# Where do the two skin-effect formulas for a round via come from, and which one holds at 10 GHz?

**Question.** I model a solid round metal via in an interposer. Its diameter is 30 µm and the signal frequency is 10 GHz. For the ratio of ac to dc resistance I have two expressions in the radius $a$ and the skin depth $\delta$:

$$\frac{R}{R_{dc}}\approx 1+\frac{1}{48}\left(\frac a\delta\right)^4,\qquad \frac{R}{R_{dc}}\approx\frac{a}{2\delta}+\frac14 .$$

How do both follow from one solution, and what resistance do they give for my via?

---

**Answer.** Both are limits of one ratio of Bessel functions. With $x=a/\delta$ and $q=(1+i)x$,

$$\frac{R}{R_{dc}}=\mathrm{Re}\left[\frac q2\,\frac{I_0(q)}{I_1(q)}\right],$$

where $I_0$ and $I_1$ are modified Bessel functions of the first kind. The first expression is the limit $x\ll1$, the second the limit $x\gg1$. Your via has $x=$ 21.1 in the model of Problem 8, so the second one applies. The eight problems below build this up, each with its solution.

**Premises and conventions**

- The metal is homogeneous and ohmic, with resistivity $\rho$, conductivity $\sigma=1/\rho$ and permeability $\mu_0$.
- The via is isolated: no other current disturbs its axial symmetry. The fields don't vary along its axis $z$.
- Displacement current inside the metal is dropped. Problem 8 computes its size.
- A real field is the real part of a complex peak amplitude times $e^{i\omega t}$, with $\omega=2\pi f$.
- A prime on $Z$, $R$ or $L$ means "per unit length". A prime on a field or function means a derivative.

## Problem 1: the field equation

*Find the equation for the axial electric field $E(r)$ in the metal, and define the skin depth.*

**Solution.** By symmetry the electric field points along $z$ and the magnetic field $H(r)$ runs around the axis. The azimuthal component of Faraday's law is $-E'=-i\omega\mu_0H$, so

$$E'=i\omega\mu_0H .$$

The axial component of Ampère's law, with current density $J=\sigma E$, is

$$\frac1r(rH)'=\sigma E .$$

Inserting $H=E'/(i\omega\mu_0)$ gives

$$\frac1r\,(rE')'=\gamma^2E,\qquad \gamma^2=i\omega\mu_0\sigma .$$

Define

$$\delta=\sqrt{\frac{2\rho}{\omega\mu_0}} .$$

Then $\gamma^2=2i/\delta^2$. Since $(1+i)^2=2i$, one root is $\gamma=(1+i)/\delta$.

## Problem 2: the internal impedance

*Solve for $E(r)$ and find the ratio of the surface field to the total current.*

**Solution.** The equation of Problem 1 is the modified Bessel equation of order zero in the variable $\gamma r$. Its solutions are $I_0(\gamma r)$ and $K_0(\gamma r)$. The second diverges logarithmically on the axis, so a finite field requires

$$E(r)=E(a)\,\frac{I_0(\gamma r)}{I_0(\gamma a)} .$$

Let $\mathcal I$ be the total current. Ampère's law around the surface gives $\mathcal I=2\pi aH(a)$. With $I_0'=I_1$ and $i\omega\mu_0=\gamma^2\rho$,

$$\mathcal I=2\pi a\,\frac{E'(a)}{\gamma^2\rho}=\frac{2\pi a}{\gamma\rho}\,\frac{I_1(\gamma a)}{I_0(\gamma a)}\,E(a).$$

The internal impedance per length is therefore

$$Z'=\frac{E(a)}{\mathcal I}=\frac{\gamma\rho}{2\pi a}\,\frac{I_0(\gamma a)}{I_1(\gamma a)} .$$

A uniform current density gives the dc value $R'_{dc}=\rho/(\pi a^2)$. Dividing by it, with $q=\gamma a=(1+i)x$,

$$\frac{Z'}{R'_{dc}}=F(q),\qquad F(q)=\frac q2\,\frac{I_0(q)}{I_1(q)} .$$

$I_0$ is even and $I_1$ is odd, so $F$ is even. The other root, $-\gamma$, gives the same impedance.

## Problem 3: why the real part is the resistance

*Show that $\mathrm{Re}\,Z'$ accounts for the Joule heat, and that it can't fall below $R'_{dc}$.*

**Solution.** The time-averaged heat per length is half of $\int_0^a\sigma|E|^2\,2\pi r\,dr$. Replace $\sigma rE$ by $(rH)'$ and integrate by parts:

$$\int_0^a\sigma|E|^2\,2\pi r\,dr=2\pi aE^*(a)H(a)-2\pi\int_0^a (E^*)'\,rH\,dr .$$

The boundary term is $E^*(a)\,\mathcal I=Z'^*|\mathcal I|^2$. Faraday's law gives $(E^*)'=-i\omega\mu_0H^*$. Hence

$$Z'^*|\mathcal I|^2=\int_0^a\sigma|E|^2\,2\pi r\,dr-i\omega\mu_0\int_0^a|H|^2\,2\pi r\,dr .$$

Both integrals are real. The real part states that the heat per length is $\tfrac12|\mathcal I|^2\,\mathrm{Re}\,Z'$, so $R'=\mathrm{Re}\,Z'$. The imaginary part of $Z'$ is positive and belongs to the magnetic energy inside the metal.

For the lower bound, apply the Cauchy–Schwarz inequality to the current:

$$|\mathcal I|^2=\left|\int_0^aJ\,2\pi r\,dr\right|^2\le\pi a^2\int_0^a|J|^2\,2\pi r\,dr .$$

The last integral equals $R'|\mathcal I|^2/\rho$. This yields $R'\ge\rho/(\pi a^2)=R'_{dc}$. An approximation that returns a ratio below 1 is thus too low there.

## Problem 4: one equation for both limits

*Derive a first-order differential equation for $F(q)$.*

**Solution.** Let $g=I_0/I_1$. The recurrences $I_0'=I_1$ and $I_1'=I_0-I_1/q$ give

$$g'=1-\frac{I_0I_1'}{I_1^2}=1-g^2+\frac gq .$$

Now put $g=2F/q$, so that $g'=2F'/q-2F/q^2$. Multiplying by $q^2/2$ and collecting terms,

$$qF'=\frac{q^2}{2}+2F-2F^2 .$$

Its coefficients are real. Power series for $F$ fixed by this equation from real leading terms therefore have real coefficients, and the phase of $q$ decides which terms reach the resistance.

## Problem 5: the low-frequency limit

*Expand $R/R_{dc}$ for $x\ll1$.*

**Solution.** For small $q$, $I_0\to1$ and $I_1\to q/2$, so $F\to1$. Since $F$ is even, write

$$F=1+c_1q^2+c_2q^4+c_3q^6+\dots$$

Insert this into the equation of Problem 4 and compare powers.

- Order $q^2$: $2c_1=\tfrac12+2c_1-4c_1$, so $c_1=\tfrac18$.
- Order $q^4$: $4c_2=2c_2-4c_2-2c_1^2$, so $c_2=-\tfrac13c_1^2=-\tfrac1{192}$.

The powers of $q$ are $q^2=2ix^2$, $q^4=-4x^4$ and $q^6=-8ix^6$. The terms in $q^2$ and $q^6$ are imaginary, and the next real correction comes from $q^8$. The real part is

$$\boxed{\frac{R}{R_{dc}}=1+\frac{x^4}{48}+O(x^8)}$$

Because $x^2$ is proportional to $f$, the added resistance starts as $f^2$.

The leading imaginary part is $x^2/4$. It gives

$$\omega L'_{int}=\frac{\rho}{\pi a^2}\,\frac{a^2}{4\delta^2}=\frac{\omega\mu_0}{8\pi},$$

so the internal inductance per length tends to $\mu_0/(8\pi)$, independent of radius and resistivity.

## Problem 6: the high-frequency limit

*Expand $R/R_{dc}$ for $x\gg1$.*

**Solution.** On the ray $\arg q=\pi/4$ the large-argument expansion of the Bessel functions is

$$I_\nu(q)\sim\frac{e^q}{\sqrt{2\pi q}}\left[1-\frac{4\nu^2-1}{8q}+\dots\right].$$

The prefactors cancel in the ratio:

$$\frac{I_0}{I_1}=\frac{1+\frac1{8q}+\dots}{1-\frac3{8q}+\dots}=1+\frac1{2q}+\dots$$

This gives $F=q/2+1/4+\dots$. The expansion holds throughout a sector around the ray, where $F$ is analytic, so it may be differentiated term by term. Put

$$F=\frac q2+b_0+\frac{b_1}{q}+\frac{b_2}{q^2}+\dots$$

into the equation of Problem 4.

- Order $q$: $\tfrac12=1-2b_0$, so $b_0=\tfrac14$, in agreement with the ratio above.
- Order $q^0$: $0=2b_0-2b_0^2-2b_1$, so $b_1=b_0-b_0^2=\tfrac3{16}$.

For the real part use $1/q=(1-i)/(2x)$ and $1/q^2=-i/(2x^2)$. The $b_2$ term is imaginary, and

$$\boxed{\frac{R}{R_{dc}}=\frac x2+\frac14+\frac{3}{32x}+O(x^{-3})}$$

The first two terms are the high-frequency formula, and the third is its leading error. Multiplying the first two by $R'_{dc}$ gives

$$R'\approx\frac{\rho}{2\pi a\delta}+\frac{\rho}{4\pi a^2}.$$

The first part grows as $\sqrt f$ and falls as $1/a$. The second doesn't depend on frequency and falls as $1/a^2$.

## Problem 7: what the 1/4 means

*Compare the result with a uniform current in a surface layer of thickness $\delta$.*

**Solution.** Unroll the layer into a flat strip of width $2\pi a$. Its cross-section is $2\pi a\delta$, and the resistance ratio is

$$\frac{\pi a^2}{2\pi a\delta}=\frac x2 .$$

The strip misses the 1/4. Now keep the layer as a tube with outer radius $a$ and inner radius $a-\delta$, which needs $x>1$. Its area is $\pi(2a\delta-\delta^2)$, and

$$\frac{a^2}{2a\delta-\delta^2}=\frac{x^2}{2x-1}=\frac x2+\frac14+\frac{1}{4(2x-1)} .$$

The tube reproduces both leading terms. The 1/4 is therefore the curvature correction: the inner side of the layer has a smaller circumference than the outer side. For large $x$ the tube's remainder tends to $1/(8x)$, while the field solution has $3/(32x)$. The tube thus overestimates the ratio by $1/(32x)$ to leading order.

## Problem 8: the interposer via at 10 GHz

*Find the resistance of a via with diameter 30 µm at 10 GHz.*

**Solution.** Take a model metal with an assumed resistivity of 2 × 10⁻⁸ Ω m and an assumed via length of 100 µm. The resistances below are those of this model.

**Step 1: skin depth.** The definition in Problem 1 gives $\delta=$ 0.712 µm. The radius is 15 µm, so $x=$ 21.07.

**Step 2: check the dropped term.** With permittivity $\varepsilon_0$ in the metal, the ratio of displacement to conduction current is $\omega\varepsilon_0\rho=$ 1.1 × 10⁻⁸. This supports the premise for the model.

**Step 3: resistance ratio.** The high-frequency formula gives

$R/R_{dc}\approx x/2+1/4=$ 10.787.

The Bessel ratio gives 10.792. The difference is 0.0044, and the predicted leading error $3/(32x)$ is 0.0044.

**Step 4: resistance.** The dc resistance is $\rho L/(\pi a^2)=$ 2.83 mΩ, where $L$ is the via length. Multiplying by the Bessel ratio gives

**$R=$ 30.5 mΩ at 10 GHz.**

The constant 1/4 contributes 0.707 mΩ of this. On the axis the magnitude of the current density is 9.6 × 10⁻⁹ times its surface value, from $1/|I_0(q)|$.

**Step 5: which formula, at which frequency.** For the same via, $x$ scales as $\sqrt f$. The three expressions give these values of $R/R_{dc}$:

| $f$ (GHz) | $x=a/\delta$ | Bessel ratio | $1+x^4/48$ | $x/2+1/4$ |
|---|---|---|---|---|
| 0.01 | 0.666 | 1.0041 | 1.0041 | 0.5832 |
| 0.1 | 2.11 | 1.312 | 1.411 | 1.304 |
| 1 | 6.66 | 3.596 | 42.09 | 3.582 |
| 10 | 21.1 | 10.79 | 4110 | 10.79 |

In the first row the low-frequency formula is the closer one. The high-frequency formula falls below 1 there, which Problem 3 rules out. In the other three rows the high-frequency formula is closer. At 10 GHz the low-frequency formula gives 4110, because its fourth power is used far outside $x\ll1$.

Step 5 is drawn here as a continuous comparison of the three expressions around the change of regime, for the via of diameter 30 µm and resistivity 2 × 10⁻⁸ Ω m. The Bessel ratio follows the low-frequency formula at the left, then leaves it and approaches the high-frequency formula. The low-frequency formula climbs away at the right, while the high-frequency one drops below the bound of 1 at the left.

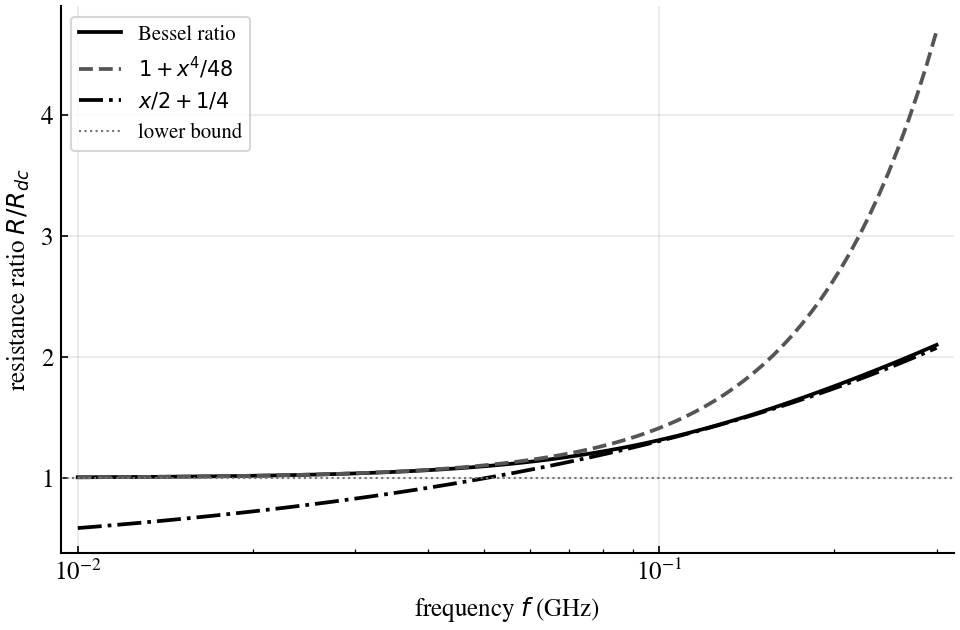

For your via, then, use

$$R\approx\frac{\rho L}{\pi a^2}\left(\frac{a}{2\delta}+\frac14\right).$$